# Oxidation of germanium through a cap: why the two thicknesses cannot be added

An oxidant that grows GeO₂ under a capping layer crosses the cap, crosses the oxide already formed, and reacts at the germanium surface. The first treatment of this problem below is **wrong**: it adds the cap thickness to the oxide thickness without weighting it by permeability. A flux balance exposes the mistake, and the mended derivation gives its size for a model of a 3 nm HfO₂ cap in ozone at 400 °C.

## Model and conventions

The stack is planar: gas, a cap of fixed thickness $L$, GeO₂ of thickness $x(t)$, and germanium. The flux $J$ counts oxidant particles per unit area and time, positive toward the germanium. The premises are these:

1. The cap is inert and uniform. It neither grows nor mixes with the oxide, and both layers are treated as continuous media.
2. One oxidant species, supplied by the ozone, diffuses by Fick's law with a constant diffusivity $D_i$ in layer $i$. None is lost inside either layer.
3. The dissolved concentration $C$ obeys Henry's law with a dimensionless solubility $K_i$. Partition equilibrium holds at the gas–cap and cap–oxide boundaries.
4. The gas is ideal and keeps the oxidant concentration $c_g=p/k_BT$ at the outer surface, where $p$ is the ozone partial pressure.
5. Permeation is steady: at each instant the same flux passes through both layers and into the reaction.
6. The reaction at the germanium is irreversible and first order, $J=kC$, with $C$ taken on the oxide side of the interface.
7. Forming a unit volume of oxide consumes $N$ oxidant particles, so $N\,dx/dt=J$. No oxide is removed, for instance as volatile GeO, and $x(0)=0$.

Where the solubilities differ, $C$ jumps at the boundary between the layers. We therefore work with the gas-equivalent concentration $u=C/K_i$, which premise 3 makes continuous. Across a layer of thickness $d$, Fick's law becomes

$$J=\frac{D_iK_i\,\Delta u}{d}=\frac{P_i\,\Delta u}{d},\qquad P_i\equiv D_iK_i. \tag{1}$$

Here $\Delta u$ is the drop in $u$ across the layer and $P_i$ is the permeability. The ratio of the two permeabilities is written $r=P_{ox}/P_{cap}$.

Without a cap, the drop across the oxide is $Jx/P_{ox}$, and the reaction requires $u=J/(kK_{ox})$ at the germanium. These two amounts add up to $c_g$. Inserting the resulting flux in premise 7 and integrating gives the Deal–Grove law,

$$x^2+Ax=Bt,\qquad A=\frac{2P_{ox}}{kK_{ox}}=\frac{2D_{ox}}{k},\qquad B=\frac{2P_{ox}c_g}{N}. \tag{2}$$

For the worked case, the cap thickness, the temperature and an oxidation time of 1200 s are given. All parameters in the following table are **assumed** round values for that temperature. The names HfO₂ and GeO₂ label the layers, and every numerical result belongs to this model and not to the real materials.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Ozone partial pressure | $p$ | 500 Pa |
| Diffusivity in the oxide | $D_{ox}$ | 2 × 10⁻⁹ cm²/s |
| Solubility in the oxide | $K_{ox}$ | 0.1 |
| Diffusivity in the cap | $D_{cap}$ | 4 × 10⁻¹⁰ cm²/s |
| Solubility in the cap | $K_{cap}$ | 0.05 |
| Interface rate constant | $k$ | 0.02 cm/s |
| Oxidant consumed per oxide volume | $N$ | 4 × 10²² cm⁻³ |

These values give $c_g$ = 5.38 × 10¹⁶ cm⁻³, $P_{ox}$ = 2.0 × 10⁻¹⁰ cm²/s and $P_{cap}$ = 2.0 × 10⁻¹¹ cm²/s, so that $r$ = 10. The constants of the uncapped surface are $A$ = 2 nm and $B$ = 0.0538 nm²/s. Without a cap, the model grows 7.10 nm of oxide in 1200 s.

## The wrong attempt

**The argument in this section is wrong, and its equations are marked W.**

The oxidant has to travel through $L$ of cap and $x$ of oxide. Its diffusion path is therefore $x+L$, and we put that length in place of $x$ in the flux of the uncapped problem:

$$J_w=\frac{c_g}{\dfrac{x+L}{P_{ox}}+\dfrac{1}{kK_{ox}}}. \tag{W1}$$

Write $x_w$ for the thickness that follows from this flux. Premise 7 and the definitions of $A$ and $B$ give

$$(2x_w+2L+A)\,\frac{dx_w}{dt}=B. \tag{W2}$$

Integration from zero thickness yields

$$x_w^2+A_wx_w=Bt,\qquad A_w=A+2L. \tag{W3}$$

With $A_w$ = 8 nm, the positive root after 1200 s is $x_w$ = 4.98 nm. **This answer is wrong.**

Equation (W3) nevertheless passes three quick checks. Its dimensions are consistent, it returns to Eq. (2) at $L=0$, and it predicts less oxide with a cap than without one. None of these checks varies the material of the cap.

## The symptom: more oxidant is consumed than the cap can pass

The permeability $P_{cap}$ appears nowhere in (W3). Letting $P_{cap}\to0$ seals the surface, since Eq. (1) then allows no flux through the cap. Yet (W3) still predicts 4.98 nm of new oxide under that seal.

The same defect can be measured at finite permeability. Let $u_1$ be the value of $u$ at the cap–oxide boundary. A concentration cannot be negative, so the flux through the cap is greatest when $u_1=0$:

$$J=\frac{P_{cap}(c_g-u_1)}{L}\le\frac{P_{cap}\,c_g}{L}. \tag{3}$$

Integrating this bound with premise 7 puts a ceiling on the thickness, whatever happens below the cap:

$$x\le x_{max}=\frac{P_{cap}\,c_g\,t}{NL}=\frac{Bt}{2rL}. \tag{4}$$

In the worked case the ceiling is 1.08 nm. The wrong answer exceeds it by a factor of 4.62, so it contains oxidant that could not have been delivered.

We can also ask what concentration under the cap would sustain the flux (W1). At the start of growth that flux is $P_{ox}c_g/(L+A/2)$. Substituting it in the equality of Eq. (3) gives

$$\frac{u_1}{c_g}=1-\frac{rL}{L+A/2}. \tag{5}$$

This is negative whenever $(r-1)L>A/2$. For the model it equals −6.5, which is an impossible concentration.

## The faulty line

The error is in (W1); the steps from there to (W3) are correct algebra. The term $(x+L)/P_{ox}$ divides the cap thickness by the permeability of the *oxide*. It thereby treats the cap as an extra thickness of GeO₂.

Adding the two lengths amounts to assuming one common slope of $u$ through both layers. Premise 5 requires one common *flux*. With $z$ the depth into the stack, that condition reads

$$P_{cap}\left.\frac{du}{dz}\right|_{cap}=P_{ox}\left.\frac{du}{dz}\right|_{ox}. \tag{6}$$

The profile in the cap is therefore $r$ times as steep as the profile in the oxide. Each nanometre of cap uses up as much of the available drop in $u$ as $r$ nanometres of oxide.

## The mended derivation

Let $u_2$ be the value of $u$ at the germanium surface. The common flux can be written once for each of the three steps:

$$J=\frac{P_{cap}}{L}(c_g-u_1)=\frac{P_{ox}}{x}(u_1-u_2)=kK_{ox}u_2. \tag{7}$$

Solve each expression for its concentration term:

$$c_g-u_1=J\frac{L}{P_{cap}},\qquad u_1-u_2=J\frac{x}{P_{ox}},\qquad u_2=\frac{J}{kK_{ox}}.$$

Adding the three equations eliminates $u_1$ and $u_2$:

$$J=\frac{c_g}{\dfrac{L}{P_{cap}}+\dfrac{x}{P_{ox}}+\dfrac{1}{kK_{ox}}}. \tag{8}$$

The quantities that add are the transport resistances, each a thickness divided by its own permeability, together with the reaction resistance $1/(kK_{ox})$. Now set $J=N\,dx/dt$ and multiply the numerator and denominator of Eq. (8) by $2P_{ox}$:

$$\left(2x+A+\frac{2P_{ox}L}{P_{cap}}\right)\frac{dx}{dt}=B. \tag{9}$$

Integration from $x(0)=0$ gives the growth law under premises 1 to 7:

$$\boxed{\,x^2+\left(A+\frac{2P_{ox}L}{P_{cap}}\right)x=Bt\,} \tag{10}$$

With the abbreviation $A_c=A+2rL$, its positive root is

$$x=\frac{\sqrt{A_c^2+4Bt}-A_c}{2}=\frac{2Bt}{A_c+\sqrt{A_c^2+4Bt}}. \tag{11}$$

The length that may be added to $x$ is thus the oxide-equivalent thickness $rL$. In the model, the 3 nm cap acts as 30 nm of oxide, and $A_c$ = 62 nm. The weight $r$ contains solubility as well as diffusivity: here it is the product of a diffusivity ratio of 5.0 and a solubility ratio of 2.0.

The symptoms have disappeared. As $P_{cap}\to0$, $A_c$ diverges and Eq. (11) gives $x\to0$. Equation (10) implies $x<Bt/A_c<Bt/(2rL)$, so the ceiling (4) is respected. Equations (7) and (8) give

$$\frac{u_1}{c_g}=\frac{2x+A}{2x+A_c}, \tag{12}$$

which lies between 0 and 1. At the start of growth it is 0.0323 in the model.

### What the cap changes

For $x\ll A_c$, Eq. (10) is linear, $x\simeq(B/A_c)\,t$. The cap lowers the linear rate constant from $B/A$ to $B/A_c$, because its resistance is independent of $x$ and adds directly to the reaction resistance.

For $x\gg A_c$, the law becomes parabolic, $x^2\simeq Bt$. The oxide resistance grows with $x$ while the cap resistance stays fixed, so **the cap leaves the parabolic constant $B$ unchanged**.

Define the crossover as the point where the two terms on the left of Eq. (10) are equal. It occurs at

$$x_\times=A_c,\qquad t_\times=\frac{2A_c^2}{B}. \tag{13}$$

Since $A_c>A$, **the cap lengthens the linear regime** in both thickness and time. The corresponding expressions for the uncapped surface and for the wrong attempt follow on replacing $A_c$ by $A$ and by $A_w$.

## The size of the error

The three growth laws give the following values for the model.

| Quantity | No cap | Wrong, (W3) | Mended, Eq. (10) |
|---|---|---|---|
| Coefficient of $x$ (nm) | 2 | 8 | 62 |
| Linear rate constant (nm/s) | 0.0269 | 0.00672 | 8.68 × 10⁻⁴ |
| Crossover time (s) | 149 | 2380 | 1.43 × 10⁵ |
| Thickness after 1200 s (nm) | 7.10 | 4.98 | 1.02 |

The wrong attempt overstates the oxide thickness by 3.95 nm, a factor of 4.86. It also misplaces the controlling step. In the mended solution the cap carries the fraction $2rL/(2x+A_c)$ of the total resistance, which is 93.7 % at the end of the run. The wrong attempt assigns it $2L/(2x_w+A_w)$, or 33.4 %.

To find the sign of the error in general, subtract Eq. (10) from (W3) at equal times and factor the result:

$$x_w-x=\frac{2(r-1)L\,x}{x_w+x+A_w}. \tag{14}$$

For $L>0$ and $t>0$, the two answers agree if and only if $r=1$. The slip overestimates growth under a cap less permeable than the oxide and underestimates it under a more permeable one.

At short times both laws are linear, and $x_w/x$ tends to $A_c/A_w$, which is 7.75 here. At long times both thicknesses approach $\sqrt{Bt}$ in ratio, so $x_w/x\to1$. The difference does not vanish, however: Eq. (14) tends to $(r-1)L$, or 27 nm. Over the times tabulated below, the ratio falls while the difference grows.

The wrong curve runs above the ceiling (4), the most oxide the cap can supply, until $x_w$ reaches 52 nm, whereas the mended curve starts just below that ceiling and never crosses it. Thickness is plotted against time on logarithmic axes for $L$ = 3 nm and $r$ = 10, with the uncapped surface for comparison. Beyond $t_\times$ = 1.43 × 10⁵ s, all three growth laws approach the same parabolic line, $\sqrt{Bt}$.

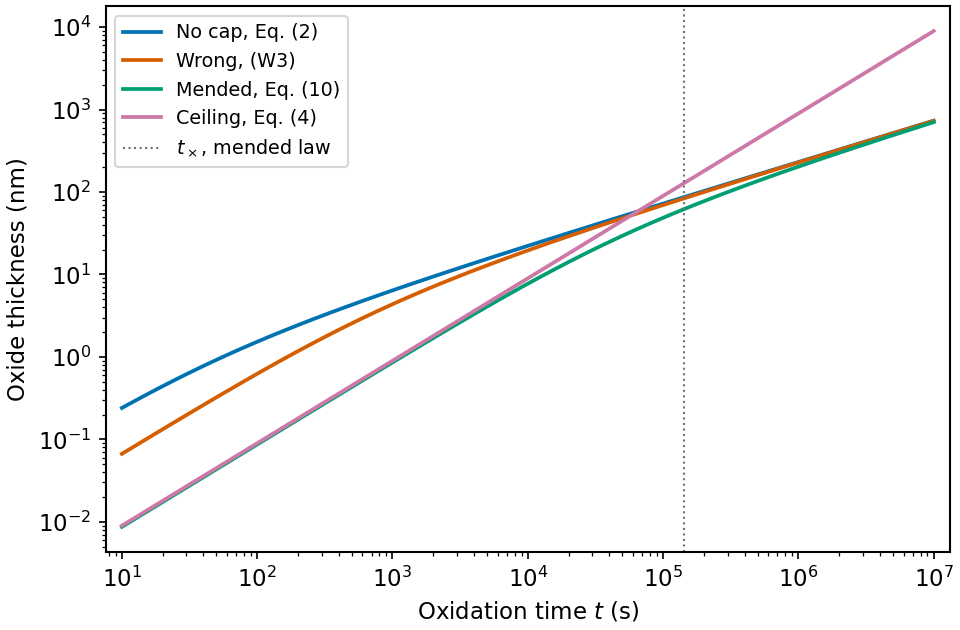

| Time (s) | Wrong $x_w$ (nm) | Mended $x$ (nm) | Difference (nm) | Ratio |
|---|---|---|---|---|
| 600 | 2.95 | 0.516 | 2.43 | 5.71 |
| 1200 | 4.98 | 1.02 | 3.95 | 4.86 |
| 3600 | 10.5 | 2.98 | 7.50 | 3.52 |
| 7200 | 16.1 | 5.72 | 10.4 | 2.81 |

### The error in a process time

For a target thickness $x_*$, Eq. (10) requires the time $t_*=x_*(x_*+A_c)/B$. The time $t_w$ obtained from (W3) falls short of it by

$$t_*-t_w=\frac{2(r-1)L\,x_*}{B}. \tag{15}$$

For a target of 1 nm, the model needs 1170 s, whereas the wrong law prescribes 167 s. A run stopped at the shorter time produces 0.145 nm, which is 14.5 % of the target.

### Obtaining the weight from thickness data

Dividing Eq. (10) by $Bx$ puts it in the form of a straight line:

$$\frac{t}{x}=\frac{x}{B}+\frac{A+2rL}{B}. \tag{16}$$

Under the premises above, capped and uncapped samples oxidized in the same ambient give parallel lines of $t/x$ against $x$, with slope $1/B$. Their intercepts differ by $\Delta=2rL/B$. The model gives $\Delta$ = 1115 s/nm, while (W3) predicts $2L/B$ = 111.5 s/nm. The common slope, the shift of the intercept and the cap thickness therefore determine the permeability ratio, $r=B\Delta/(2L)$, which the wrong attempt had implicitly set to 1.